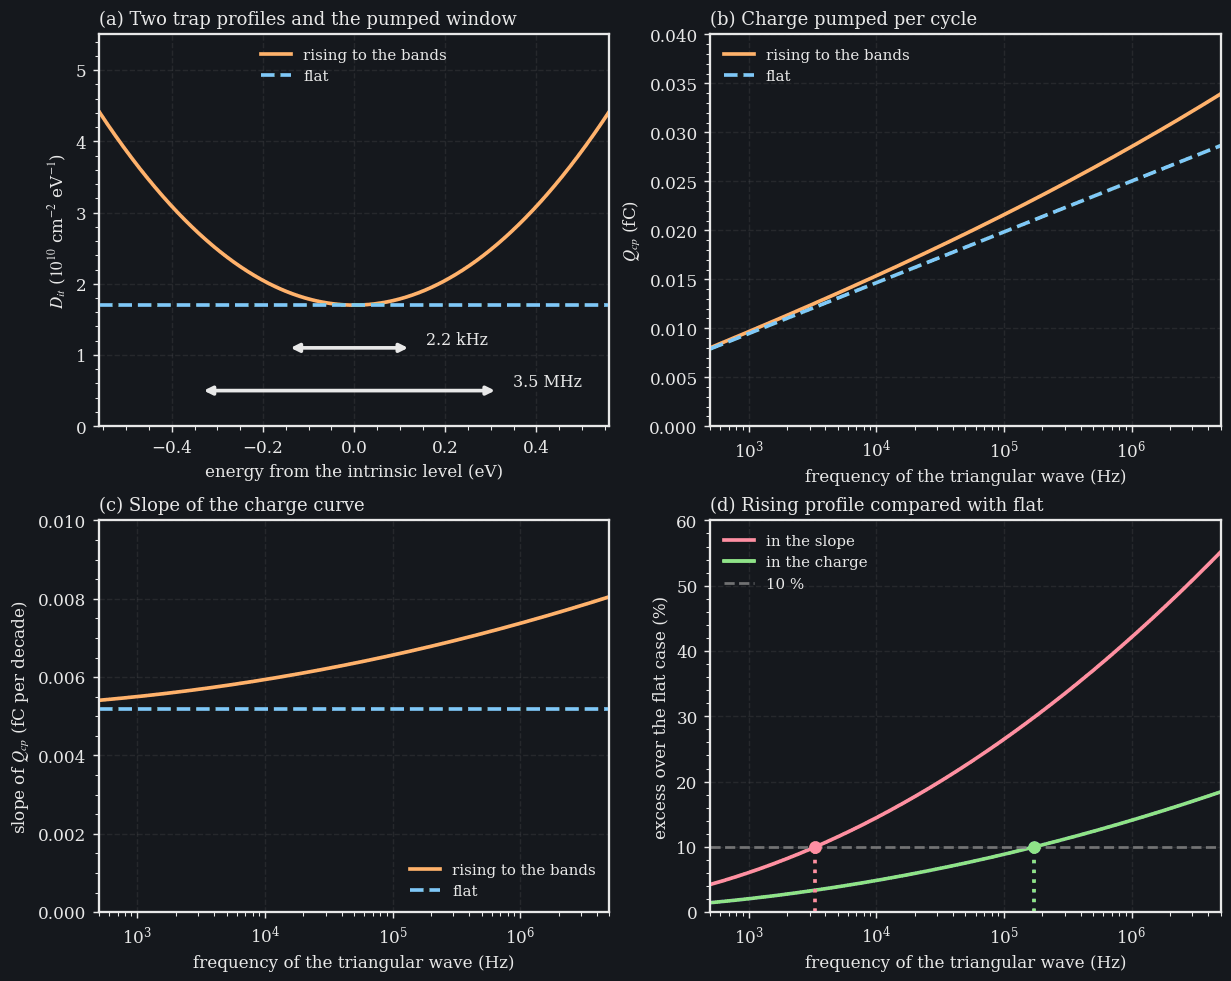

**Figure 1. Range of the flat-density formula for charge pumping with triangular pulses.** Model calculation for an n-channel transistor with band and dielectric values close to those of silicon (300 K, gate area 1.6 µm², pulse height 3.9 V, capture cross-sections independent of energy). (a) Two assumed interface trap densities $D_{it}$ with the same midgap value: one rises parabolically towards both band edges (orange), the other is constant (blue, dashed). Double arrows mark the energies of the traps that recombine once per cycle at the two frequencies given. (b) Charge pumped per cycle, $Q_{cp}$. (c) Slope of the curves in (b) per decade of frequency. (d) Excess of the rising profile over the flat one, in slope (pink) and in charge (green). Dots and dotted lines mark where each excess reaches 10 %.

In a charge-pumping measurement the gate is swept between accumulation and inversion, and interface traps pass electrons and holes to recombination. Traps close to the bands emit their carriers during the sweep and drop out, so only a window around midgap is counted. Faster edges leave less time for emission and widen this window (arrows in Fig. 1a). If the trap density has the constant value $D_0$, the charge per cycle is $Q_{cp} = 2qAD_0k_BT\,\ln(f/f_0)$, where $q$ is the elementary charge, $A$ the gate area, $k_BT$ the thermal energy and $f$ the frequency. The line extrapolates to zero charge at the frequency $f_0$, which is 15 Hz here. Traps with a larger capture cross-section also emit faster, so $f_0$ is directly proportional to the cross-section (the geometric mean of the electron and hole values). For the rising profile, this formula with the midgap density reproduces the charge to within 10 % from 500 Hz, the lowest frequency drawn, to about 170 kHz (green dot, Fig. 1d). The slope stays within the same tolerance only up to about 3.3 kHz (pink dot). The two limits differ because the charge averages the density over the whole window, whereas the slope responds to the density at its two ends, where new traps enter. For a parabola and a nearly centred window, the average excess is one third of the excess at the ends, a ratio that can be checked by reading the pink curve directly above the green dot. The slope limit is thus reached when the window ends lie about 0.14 eV from midgap, and the charge limit at about 0.24 eV. Since each end moves by $k_BT\ln 10 \approx 0.06$ eV per decade of frequency, the limits should lie $0.10/0.06 \approx 1.7$ decades apart, as the dots do. With a tolerance of 20 %, the charge formula would serve over the entire range drawn; the corresponding limit for the slope follows from the pink curve at the 20 % gridline.

The usable range therefore depends on which quantity is to be extracted. If the cross-section is known, a single charge value gives the midgap density to within 10 % up to 170 kHz. If the density is instead taken from the slope, its error is the pink curve itself, and the 3.3 kHz limit applies. The cross-section is the most fragile result, because it depends on extrapolating the line to zero charge. At 1 MHz, the orange curves give a charge of about 0.0285 fC (Fig. 1b) and a slope of about 0.0074 fC per decade (Fig. 1c). A straight line with these values reaches zero $0.0285/0.0074 \approx 3.85$ decades lower, near 140 Hz instead of 15 Hz, and the inferred cross-section is about nine times too large. Over a limited frequency interval the orange curve in Fig. 1b is close to straight, so a good linear fit there does not by itself validate the extrapolation. Even at the pink dot, where the slope is only 10 % too high, the same construction overestimates the cross-section by about 40 %. These limits hold for the profile in Fig. 1a; a steeper rise towards the bands would lower both frequencies.

The run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
